## How long does a silicon surface stay hot after a square flash?

A thick silicon wafer, initially at uniform temperature, gets a low-energy test flash. The absorbed flux is constant during the pulse and zero afterwards. How large is the peak surface rise, what is its full width at half maximum (FWHM), and what rise is left 2.0 ms after the flash starts?

- Pulse length: $t_p=$ 0.5 ms
- Absorbed flux: $q=$ 2000 W/cm²
- Thermal conductivity: $\kappa=$ 130 W/(m K) (compiled value, Ioffe Institute, temperature not stated)
- Heat capacity per volume: $C=$ 1.6 J/(cm³ K) (assumed)

Treat the wafer as a half-space $x\ge 0$ with constant $\kappa$ and $C$, uniform illumination, absorption at the surface and no heat loss.

---

## Answer

Let $\theta$ be the rise above the initial temperature, and measure $t$ from the start of the flash. The FWHM refers to $\theta$ at the surface.

**1. Response to a short burst.** Inside the wafer, with $D=\kappa/C$,

$$\frac{\partial\theta}{\partial t}=D\,\frac{\partial^2\theta}{\partial x^2}.$$

An energy $E$ per area, released at the surface at $t=0$, gives

$$\theta(x,t)=\frac{E}{C\sqrt{\pi Dt}}\,e^{-x^2/4Dt}.$$

This satisfies the heat equation, has zero slope at $x=0$ for $t>0$ (no loss), and contains the energy $\int_0^\infty C\theta\,dx=E$. Since $C\sqrt D=\sqrt{\kappa C}$, the surface rise is $E/\sqrt{\pi\kappa C\,t}$.

**2. Add up the bursts.** The equation is linear, so the flash is a sum of bursts $E=q\,dt'$. During the pulse,

$$\theta(0,t)=\int_0^t\frac{q\,dt'}{\sqrt{\pi\kappa C\,(t-t')}}=2q\sqrt{\frac{t}{\pi\kappa C}}.$$

For $t\ge t_p$ the integral stops at $t_p$. With $\Delta T_p=\theta(0,t_p)$,

$$\theta(0,t)=\Delta T_p\left[\sqrt{\frac{t}{t_p}}-\sqrt{\frac{t}{t_p}-1}\,\right],\qquad \Delta T_p=2q\sqrt{\frac{t_p}{\pi\kappa C}}.$$

The surface warms until $t_p$ and cools afterwards, so $\Delta T_p$ is the peak.

**3. Find the half-maximum times.** Put $s=t/t_p$.

- Heating: $\sqrt s=\tfrac12$, so $s=\tfrac14$.
- Cooling: $\sqrt s-\sqrt{s-1}=\tfrac12$. Because $(\sqrt s-\sqrt{s-1})(\sqrt s+\sqrt{s-1})=1$, the sum of the roots is 2. Adding the two equations gives $2\sqrt s=\tfrac52$, so $s=\tfrac{25}{16}$.

Hence

$$\boxed{\text{FWHM}=\left(\tfrac{25}{16}-\tfrac{4}{16}\right)t_p=\tfrac{21}{16}\,t_p}$$

Neither $q$, $\kappa$ nor $C$ appears in it.

Heating and cooling are compared by the times, in units of $t_p$, at which the surface passes the same fraction of its peak rise. The two curves meet at the peak, $t=t_p$, and their vertical separation at half maximum is the FWHM. Towards smaller fractions the cooling curve climbs steeply, so the surface stays warm long after the pulse.

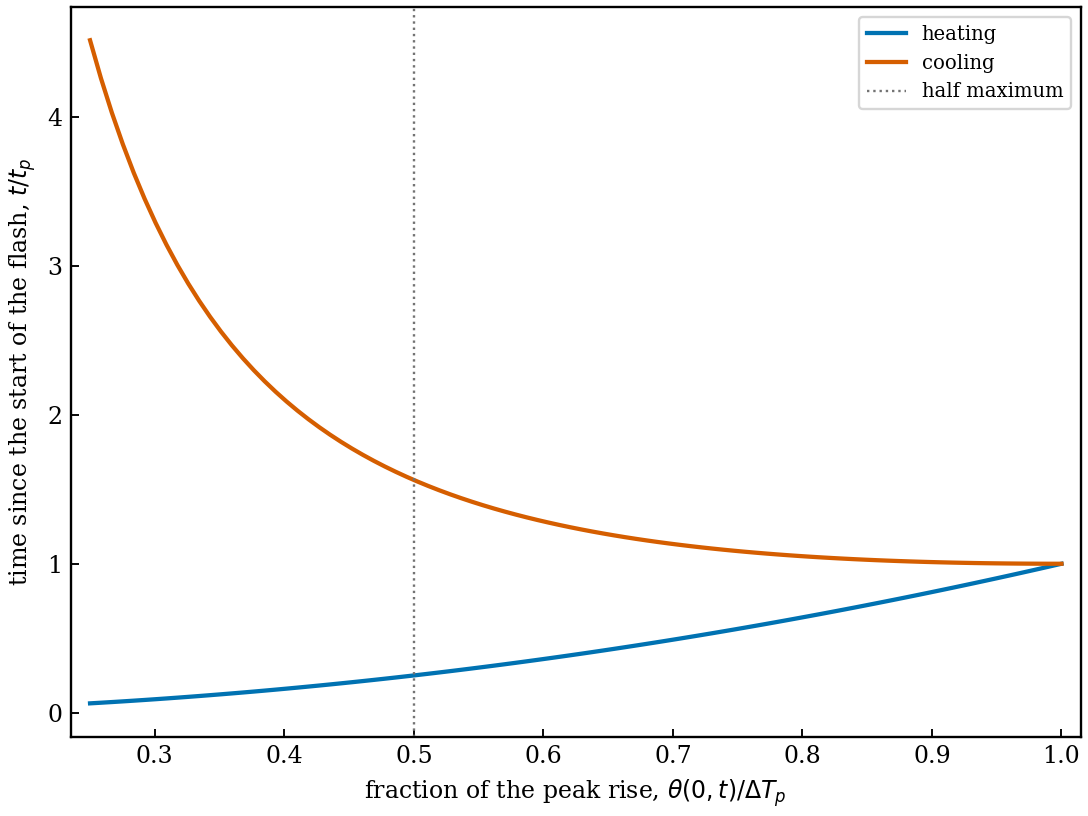

**4. Insert the data.** In centimetre units, $\kappa=$ 1.30 W/(cm K). The root in $\Delta T_p$ has the unit

$$\sqrt{\frac{\mathrm{s}}{\mathrm{W\,cm^{-1}\,K^{-1}}\cdot\mathrm{J\,cm^{-3}\,K^{-1}}}}=\mathrm{\frac{K\,cm^2}{W}},$$

and its value is 0.00875 K cm²/W. Multiplying by $2q=$ 4000 W/cm² gives the peak.

| Quantity | Value |
|---|---|
| Peak rise $\Delta T_p$ | 35.0 K |
| Half maximum, heating | 0.125 ms |
| Half maximum, cooling | 0.781 ms |
| FWHM | 0.656 ms |

At $t=$ 2.0 ms, $t/t_p=$ 4.0, and the bracket in step 2 equals 0.268. The remaining rise is 9.38 K.

Doubling $q$ would double both rises and leave the FWHM at 0.656 ms. The temperatures depend on the assumed $C$; the width does not.